\section*{One emitter, one cavity mode: margin comments on the dressed-state ladder}

\subsection*{The lines under comment}

A two-level emitter has levels $|e\rangle$ and $|g\rangle$ at energies $\pm\hbar\omega_a/2$. It couples to one cavity mode of angular frequency $\omega_c$, with $\omega_a,\omega_c>0$. The system is closed, and its Hamiltonian is
\begin{equation}
H=\hbar\omega_c a^\dagger a+\frac{\hbar\omega_a}{2}\sigma_z+\hbar g\,(a\sigma_++a^\dagger\sigma_-),\qquad g>0, \label{H}
\end{equation}
with $[a,a^\dagger]=1$, $\sigma_+=|e\rangle\langle g|$, $\sigma_-=|g\rangle\langle e|$ and $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$. Inside a ket, $g$ names the lower level; elsewhere it is the coupling, an angular frequency. The detuning is $\Delta=\omega_a-\omega_c$.

The excitation number $N=a^\dagger a+\sigma_+\sigma_-$ is conserved. For each $n=0,1,2,\dots$ the states $|e,n\rangle$ and $|g,n+1\rangle$ combine into a doublet with energies
\begin{equation}
E_{\pm,n}=\hbar\omega_c\left(n+\tfrac12\right)\pm\frac{\hbar\Omega_n}{2},\qquad \Omega_n=\sqrt{\Delta^2+4g^2(n+1)}, \label{E}
\end{equation}
and with eigenstates
\begin{equation}
\begin{aligned}
|+,n\rangle&=\cos\theta_n|e,n\rangle+\sin\theta_n|g,n+1\rangle,\\
|-,n\rangle&=-\sin\theta_n|e,n\rangle+\cos\theta_n|g,n+1\rangle,
\end{aligned}\qquad
\tan2\theta_n=\frac{2g\sqrt{n+1}}{\Delta}, \label{S}
\end{equation}
where $0<2\theta_n<\pi$. The state $|g,0\rangle$ has no partner and keeps the energy $-\hbar\omega_a/2$.

\paragraph{On ``$g>0$''.} A complex coupling would enter as $\hbar(g\,a\sigma_++g^*a^\dagger\sigma_-)$ with $g=|g|e^{i\varphi}$. Define $|e'\rangle=e^{i\varphi}|e\rangle$. Then $g|e\rangle\langle g|=|g|\,|e'\rangle\langle g|$, and the Hamiltonian takes the form \eqref{H} with the positive coupling $|g|$. The phase therefore leaves the energies unchanged.

\paragraph{On ``$n+\frac12$''.} The half is not the zero-point energy of the field, since \eqref{H} counts field energy from the vacuum. It is the mean of the photon numbers $n$ and $n+1$ in the two partners. If $\hbar\omega_c/2$ is added to $H$, every energy rises by that amount and the centre of the doublet reads $\hbar\omega_c(n+1)$.

\subsection*{First derivation: invariant pairs of number states}

\paragraph{Why the pair closes.} Use $a|n+1\rangle=\sqrt{n+1}\,|n\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. Since $\sigma_+|e\rangle=0$ and $\sigma_-|g\rangle=0$, one coupling term survives on each partner:
\begin{equation}
\begin{aligned}
H|e,n\rangle&=\hbar\left(n\omega_c+\tfrac{\omega_a}{2}\right)|e,n\rangle+\hbar g\sqrt{n+1}\,|g,n+1\rangle,\\
H|g,n+1\rangle&=\hbar\left((n+1)\omega_c-\tfrac{\omega_a}{2}\right)|g,n+1\rangle+\hbar g\sqrt{n+1}\,|e,n\rangle.
\end{aligned} \label{act}
\end{equation}
The two states span a space that $H$ maps into itself. Both have $N=n+1$, so $N$ acts on this space as a number and commutes with $H$ there. On $|g,0\rangle$ both coupling terms vanish, which leaves $H|g,0\rangle=-\frac{\hbar\omega_a}{2}|g,0\rangle$. The pairs and $|g,0\rangle$ together contain each product state once. Hence $N$ is conserved on the whole space.

\paragraph{Where the centre and the detuning come from.} The half-sum of the diagonal entries in \eqref{act} is $\hbar\omega_c(n+\frac12)$, because $\pm\omega_a/2$ cancels. Their half-difference is $\frac{\hbar}{2}(\omega_a-\omega_c)=\hbar\Delta/2$. In the order $|e,n\rangle,|g,n+1\rangle$ the block is
\begin{equation}
H_n=\hbar\omega_c\left(n+\tfrac12\right)\mathbf 1+\hbar\begin{pmatrix}\Delta/2&g\sqrt{n+1}\\ g\sqrt{n+1}&-\Delta/2\end{pmatrix}. \label{block}
\end{equation}

\paragraph{The root.} An eigenvalue $\lambda$ of the last matrix satisfies
\begin{equation}
\left(\tfrac{\Delta}{2}-\lambda\right)\left(-\tfrac{\Delta}{2}-\lambda\right)-g^2(n+1)=\lambda^2-\tfrac{\Delta^2}{4}-g^2(n+1)=0 .
\end{equation}
Its solutions are $\lambda=\pm\Omega_n/2$. Adding the centre gives \eqref{E}.

\paragraph{The angle.} Since $\Delta^2+\left(2g\sqrt{n+1}\right)^2=\Omega_n^2$, there is one angle $2\theta_n$ between $0$ and $\pi$ with
\begin{equation}
\cos2\theta_n=\frac{\Delta}{\Omega_n},\qquad \sin2\theta_n=\frac{2g\sqrt{n+1}}{\Omega_n}. \label{cs}
\end{equation}
Let the upper eigenvector have components $(u,v)$. The first row of the eigenvalue equation with $\lambda=\Omega_n/2$ gives
\begin{equation}
\frac{v}{u}=\frac{\Omega_n-\Delta}{2g\sqrt{n+1}}=\frac{1-\cos2\theta_n}{\sin2\theta_n}=\tan\theta_n .
\end{equation}
Normalisation yields $(\cos\theta_n,\sin\theta_n)$ up to a phase. The lower eigenvector is orthogonal to it and may be written $(-\sin\theta_n,\cos\theta_n)$. These are the states \eqref{S}.

\paragraph{Why no level is missing.} Each doublet is an orthonormal basis of its pair, and the pairs with $|g,0\rangle$ exhaust the product basis. An eigenvector with an energy outside the list would be orthogonal to every member of this complete set, hence zero. The list of eigenvalues is complete.

\subsection*{Second derivation: an operator whose square is known}

\paragraph{Splitting off the excitation number.} From $\sigma_+\sigma_-=\frac12(1+\sigma_z)$ follows $a^\dagger a=N-\frac12-\frac12\sigma_z$. Insert this into \eqref{H}:
\begin{equation}
H=\hbar\omega_c\left(N-\tfrac12\right)+\hbar K,\qquad K=\tfrac{\Delta}{2}\sigma_z+gV,\qquad V=a\sigma_++a^\dagger\sigma_- . \label{K}
\end{equation}

\paragraph{The square.} The relations $\sigma_z\sigma_\pm=\pm\sigma_\pm$ and $\sigma_\pm\sigma_z=\mp\sigma_\pm$ give $\sigma_zV+V\sigma_z=0$, so the cross terms of $K^2$ cancel. With $\sigma_\pm^2=0$,
\begin{equation}
V^2=aa^\dagger\sigma_+\sigma_-+a^\dagger a\,\sigma_-\sigma_+
=(a^\dagger a+1)\sigma_+\sigma_-+a^\dagger a\,(1-\sigma_+\sigma_-)=N .
\end{equation}
Because $\sigma_z^2=1$,
\begin{equation}
K^2=\frac{\Delta^2}{4}+g^2N . \label{K2}
\end{equation}

\paragraph{Conservation without a separate check.} Equation \eqref{K2} makes $N=(K^2-\Delta^2/4)/g^2$ a polynomial in $K$. By \eqref{K}, $H$ is then a polynomial in $K$ too. Polynomials in one operator commute, so $[N,H]=0$.

\paragraph{The possible energies.} Let $K|\psi\rangle=\kappa|\psi\rangle$ with $|\psi\rangle\neq0$. By \eqref{K2}, $|\psi\rangle$ is an eigenvector of $N$ with some eigenvalue $m$, and $\kappa^2=\Delta^2/4+g^2m$. The operator $a^\dagger a$ has eigenvalues $0,1,2,\dots$, and $\sigma_+\sigma_-$ has eigenvalues $0$ and $1$. They commute, so $m$ is a non-negative integer. For $m=n+1$ this gives $\kappa=\pm\Omega_n/2$, and \eqref{K} turns these values into the energies \eqref{E}.

\paragraph{Why both signs occur.} A squared operator does not tell which signs are realised. On the space with $N=n+1$ define
\begin{equation}
P_\pm=\frac12\left(1\pm\frac{2K}{\Omega_n}\right).
\end{equation}
There $K^2=\Omega_n^2/4$, which implies $P_\pm^2=P_\pm$ and $KP_\pm=\pm\frac{\Omega_n}{2}P_\pm$. Thus $P_\pm$ projects onto eigenvectors of $K$. Since $V$ changes the level of the emitter, $\langle e,n|V|e,n\rangle=0$, and
\begin{equation}
\langle e,n|P_\pm|e,n\rangle=\frac12\left(1\pm\frac{\Delta}{\Omega_n}\right)>0 . \label{weight}
\end{equation}
The inequality follows from $|\Delta|<\Omega_n$ for $g>0$. Both projections are non-zero, so both signs occur. The space with $N=n+1$ has dimension two, and each sign belongs to one state in it.

\paragraph{The states from the projectors.} The norm of $a^\dagger|n\rangle$ follows from $\langle n|aa^\dagger|n\rangle=n+1$. Choose the phase of $|n+1\rangle$ so that $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. With the angle defined by \eqref{cs},
\begin{equation}
\begin{aligned}
P_+|e,n\rangle&=\cos^2\theta_n|e,n\rangle+\sin\theta_n\cos\theta_n|g,n+1\rangle=\cos\theta_n|+,n\rangle,\\
P_-|e,n\rangle&=\sin^2\theta_n|e,n\rangle-\sin\theta_n\cos\theta_n|g,n+1\rangle=-\sin\theta_n|-,n\rangle .
\end{aligned}
\end{equation}
This reproduces \eqref{S}, and no secular equation was solved.

\paragraph{The unpaired state.} For $m=0$ the space contains the single state $|g,0\rangle$, and $K|g,0\rangle=-\frac{\Delta}{2}|g,0\rangle$. One of the two roots $\pm\Delta/2$ is realised, the one with the minus sign. Equation \eqref{K} then gives $-\hbar\omega_c/2-\hbar\Delta/2=-\hbar\omega_a/2$. Since $P_++P_-=1$ on every other space of fixed $N$, the eigenvectors found are complete.

\subsection*{What each route assumes}

\paragraph{Both routes.} The premises are two emitter levels, one mode, no loss, and the coupling in \eqref{H}. The form of the coupling matters. If $\hbar g(a\sigma_-+a^\dagger\sigma_+)$ is added to $H$, the relation $[N,a^\dagger\sigma_+]=2a^\dagger\sigma_+$ and its adjoint give
\begin{equation}
[N,H']=2\hbar g\,(a^\dagger\sigma_+-a\sigma_-)\neq0
\end{equation}
for the new Hamiltonian $H'$, and the blocks no longer close. Given \eqref{H}, neither route expands in $g$ or $\Delta$.

\paragraph{First route.} It assumes the number basis and the matrix elements $\sqrt{n+1}$ from the start. Conservation of $N$ is read off from the action on that basis. The energy formula also holds at $g=0$, where the block is already diagonal.

\paragraph{Second route.} For the energies it assumes the commutator $[a,a^\dagger]=1$, the algebra of $\sigma_\pm,\sigma_z$, and the spectrum of $N$. It assumes $g\neq0$, because $N$ is obtained from $K^2$ through division by $g^2$. The operator products are taken on finite combinations of number states, which $a$ and $a^\dagger$ map into finite combinations.

\subsection*{Comments on reading the result}

The numbers below belong to a model: one two-level defect in a semiconductor microcavity without loss. The assumed coupling is $g/2\pi=$ 34 MHz, and the assumed mode frequency is $\omega_c/2\pi=$ 200 THz. Two tunings are used, $\Delta=0$ and an assumed $\Delta/2\pi=$ $-50$ MHz.

\paragraph{On ``splitting''.} At $\Delta=0$ the doublet is split by $2g\sqrt{n+1}$ in angular frequency and by $2\hbar g\sqrt{n+1}$ in energy. For any detuning the splitting is $\Omega_n$ in angular frequency. In the model:

\begin{center}
\begin{tabular}{cccc}
$n$ & $\Omega_n/2\pi$ (MHz), $\Delta=0$ & $\Omega_n/2\pi$ (MHz), detuned & $\cos^2\theta_n$, detuned\\
\hline
0 & 68 & 84.4 & 0.204\\
1 & 96.2 & 108 & 0.269\\
2 & 118 & 128 & 0.305
\end{tabular}
\end{center}

\paragraph{On the factor 2.} Because $K^2=\Omega_n^2/4$ on the pair, the exponential series sums to
\begin{equation}
e^{-iKt}=\cos\frac{\Omega_nt}{2}-\frac{2iK}{\Omega_n}\sin\frac{\Omega_nt}{2}.
\end{equation}
The factor from $N$ in $H$ is a common phase on the pair. A system prepared in $|e,n\rangle$ is therefore found in $|g,n+1\rangle$ with probability
\begin{equation}
p(t)=\frac{4g^2(n+1)}{\Omega_n^2}\sin^2\frac{\Omega_nt}{2}. \label{p}
\end{equation}
The amplitude contains $\Omega_n/2$, while the probability oscillates at $\Omega_n$, since $\sin^2x=\frac12(1-\cos2x)$. At resonance with $n=0$ the first complete transfer takes $\pi/(2g)$, which is 7.35 ns in the model.

\paragraph{On ``$\tan2\theta_n$''.} The tangent fixes $2\theta_n$ up to a multiple of $\pi$, and a shift of $2\theta_n$ by $\pi$ exchanges the dressed states up to a sign. For $\Delta<0$ the principal arctangent is negative and produces this exchange. In the detuned model with $n=0$ it would give the upper state an emitter weight $|\langle e,0|+,0\rangle|^2$ of 0.796; the branch $0<2\theta_0<\pi$ gives 0.204. The form $\cos2\theta_n=\Delta/\Omega_n$ avoids the ambiguity and covers $\Delta=0$, where $\theta_n=\pi/4$.

\paragraph{On ``anharmonic''.} Along one branch the energy is $\hbar\omega_c(m-\frac12)\pm\frac{\hbar}{2}\sqrt{\Delta^2+4g^2m}$ with $m=n+1$. The first term is linear in $m$ and the root is strictly concave, so successive gaps differ. At resonance the gap is
\begin{equation}
\frac{E_{\pm,n+1}-E_{\pm,n}}{\hbar}=\omega_c\pm g\left(\sqrt{n+2}-\sqrt{n+1}\right)=\omega_c\pm\frac{g}{\sqrt{n+2}+\sqrt{n+1}} .
\end{equation}
Tune a weak probe to the transition from $|g,0\rangle$ to $|-,0\rangle$, at $\omega_c-g$. The next step to $|-,1\rangle$ needs $\omega_c-(\sqrt2-1)g$, and the step to $|+,1\rangle$ needs $\omega_c+(\sqrt2+1)g$. The probe misses these by $(2-\sqrt2)g$ and $(2+\sqrt2)g$. The smaller mismatch, divided by $2\pi$, is 19.9 MHz in the model.

The two transitions from $|g,0\rangle$ to the first doublet stay apart where the uncoupled emitter and cavity lines cross, and far from resonance each approaches one of those lines. Plotted against $\Delta/g$ are their angular frequencies $\omega=\omega_c+(\Delta\pm\Omega_0)/2$, measured from $\omega_c$ in units of $g$. At $\Delta=0$ they lie at $\omega_c\pm g$, and the lower one is the transition to which the probe was tuned.

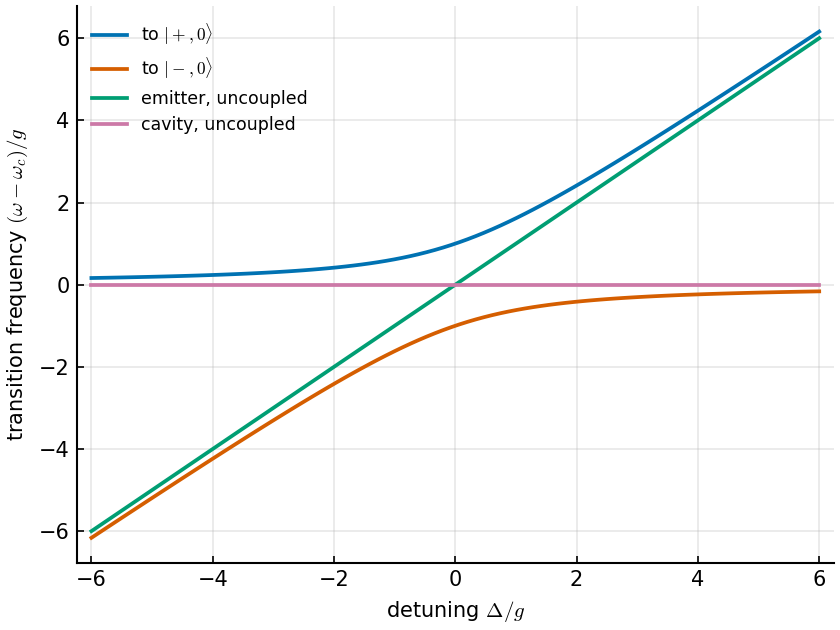

\paragraph{On calling $|g,0\rangle$ the ground state.} This needs a condition on $g$. The lower state with $N=m\geq1$ lies above $|g,0\rangle$ if $2\omega_cm+\Delta>\sqrt{\Delta^2+4g^2m}$. The left side equals $(2m-1)\omega_c+\omega_a$ and is positive, so both sides may be squared:
\begin{equation}
(2\omega_cm+\Delta)^2-\Delta^2-4g^2m=4m\left[\omega_c\bigl(\omega_c(m-1)+\omega_a\bigr)-g^2\right]>0 .
\end{equation}
The bracket is smallest at $m=1$. Hence $|g,0\rangle$ is the unique lowest state precisely when $g^2<\omega_a\omega_c$. The model satisfies this inequality at both tunings.